Treat the band of a 10 nm semiconductor film as parabolic, and its lowest state is a function $\varphi_1$. How wide is the electron cloud $\varphi_1^2$, and where is its centre? Panel (c) has only energies on its axes, yet the two blue lines contain both answers.

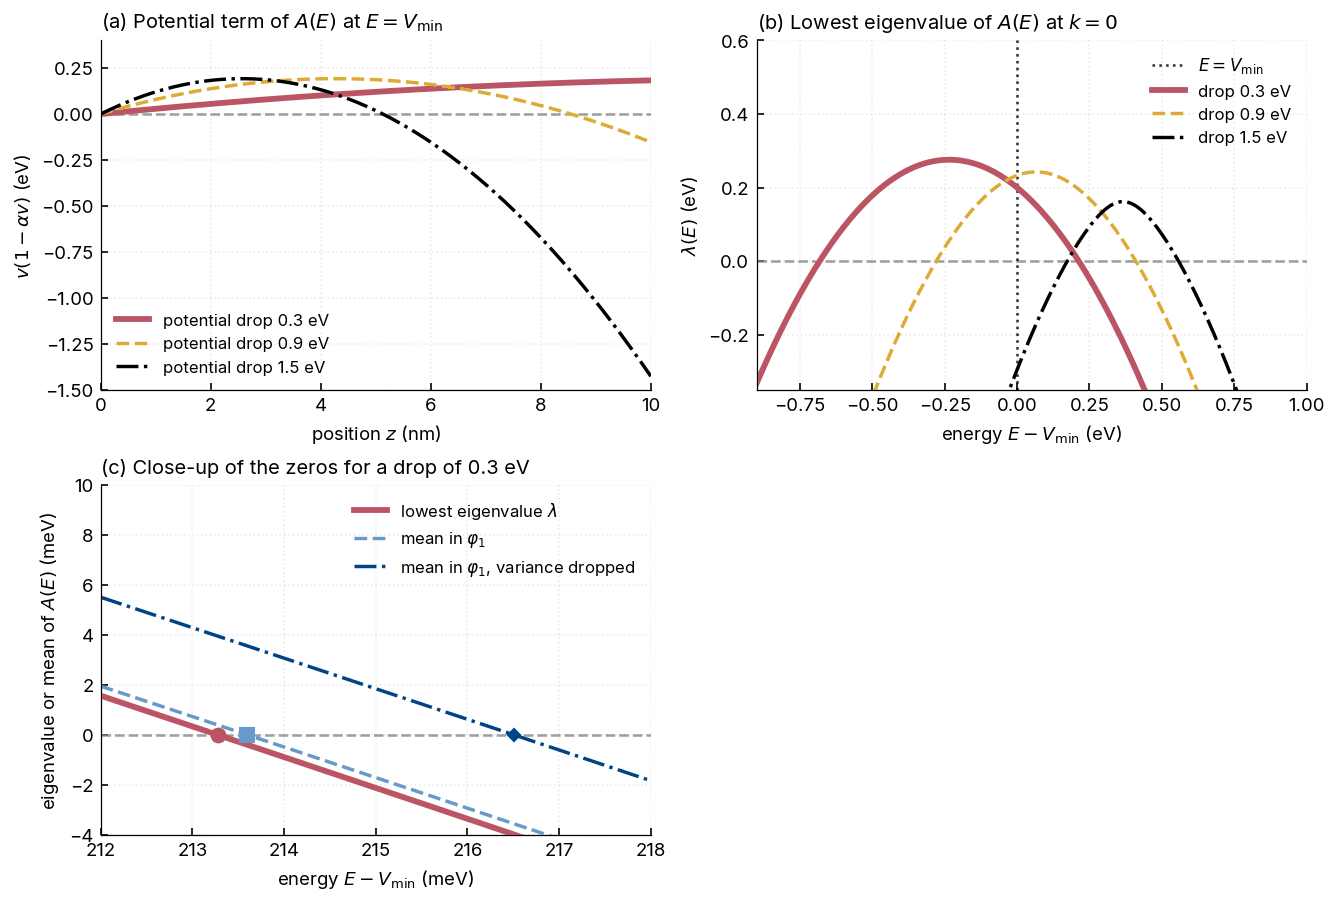

The model film has hard walls and a potential energy $V$ that rises linearly by 0.30 eV from one wall to the other, or 30 meV per nanometre; the electrons' own charge is ignored. The film's actual band is nonparabolic, with $\alpha = 1.3\ \text{eV}^{-1}$. For an electron at rest in the plane of the film, an allowed energy $E$ is one at which the operator

$$A(E) = T-(E-V)-\alpha(E-V)^2$$

has a zero eigenvalue, where $T$ is the kinetic energy across the film.

The light blue dashed line is the average of this $A(E)$ in the parabolic state $\varphi_1$, so its shape carries information about that state's cloud. Averaging the square gives two pieces:

$$\langle (E-V)^2\rangle=(E-U)^2+\sigma^2 .$$

Here $U$ is the mean of $V$ in $\varphi_1$ and $\sigma$ its rms spread. The dark blue dash-dotted line leaves out $\sigma^2$, as if the electron felt the single value $U$ everywhere. The vertical gap between the two lines is therefore $\alpha\sigma^2$, the same at every energy.

**Width, from the gap.** Read both blue lines at the left edge of the panel and subtract. I get $3.5\pm0.2$ meV, so

$$\sigma=\sqrt{\frac{0.0035\ \text{eV}}{1.3\ \text{eV}^{-1}}}=0.052\ \text{eV}.$$

The square root halves the relative error, from 6% to 3%. Because $V$ is linear, dividing by 30 meV/nm turns this energy spread into a spread in position: $1.73\pm0.05$ nm.

**Centre, from the slope.** Differentiating the average shows that the dashed line falls with steepness $1+2\alpha(E-U)$. Follow it from the left edge to where it leaves through the bottom of the panel. It drops 6.0 meV while the energy rises by 4.9 meV, a steepness of $1.22\pm0.03$. Hence

$$E-U=\frac{0.22}{2.6\ \text{eV}^{-1}}=85\ \text{meV},$$

with an uncertainty of about 12 meV. This steepness belongs to the middle of the stretch, near 214.4 meV, so $U\approx129$ meV above the potential minimum. At 30 meV/nm, the centre of the cloud $\varphi_1^2$ is $4.3\pm0.4$ nm from the low-potential wall.

**What the field has done.** Without a field, $\varphi_1$ is half a sine wave, and its cloud is centred at 5 nm with an rms width of

$$10\ \text{nm}\times\sqrt{\frac1{12}-\frac1{2\pi^2}}=1.81\ \text{nm}.$$

The field has moved the centre by roughly 0.7 nm, but it has narrowed the cloud by only 2 to 7%. Symmetry explains why the width responds so weakly. Reversing the field produces the mirror image of the film: the displacement changes sign, while the width stays the same. For weak fields the displacement therefore grows in proportion to the field, whereas the change in width begins only with its square.

This also means that making the field weaker reduces $\sigma$ mainly through the potential's slope, since the cloud itself stays almost equally wide. In a flat film $\sigma$ vanishes and the two blue lines coincide.

**What the missing width costs.** Replacing $V$ by its mean treats a cloud nearly 2 nm wide as if it sampled only one potential. To turn the vertical gap into the resulting shift of the estimated energy level, divide it by the steepness you have just found. Then measure the horizontal distance from the square to the diamond on the zero line: the two results should agree within your reading error.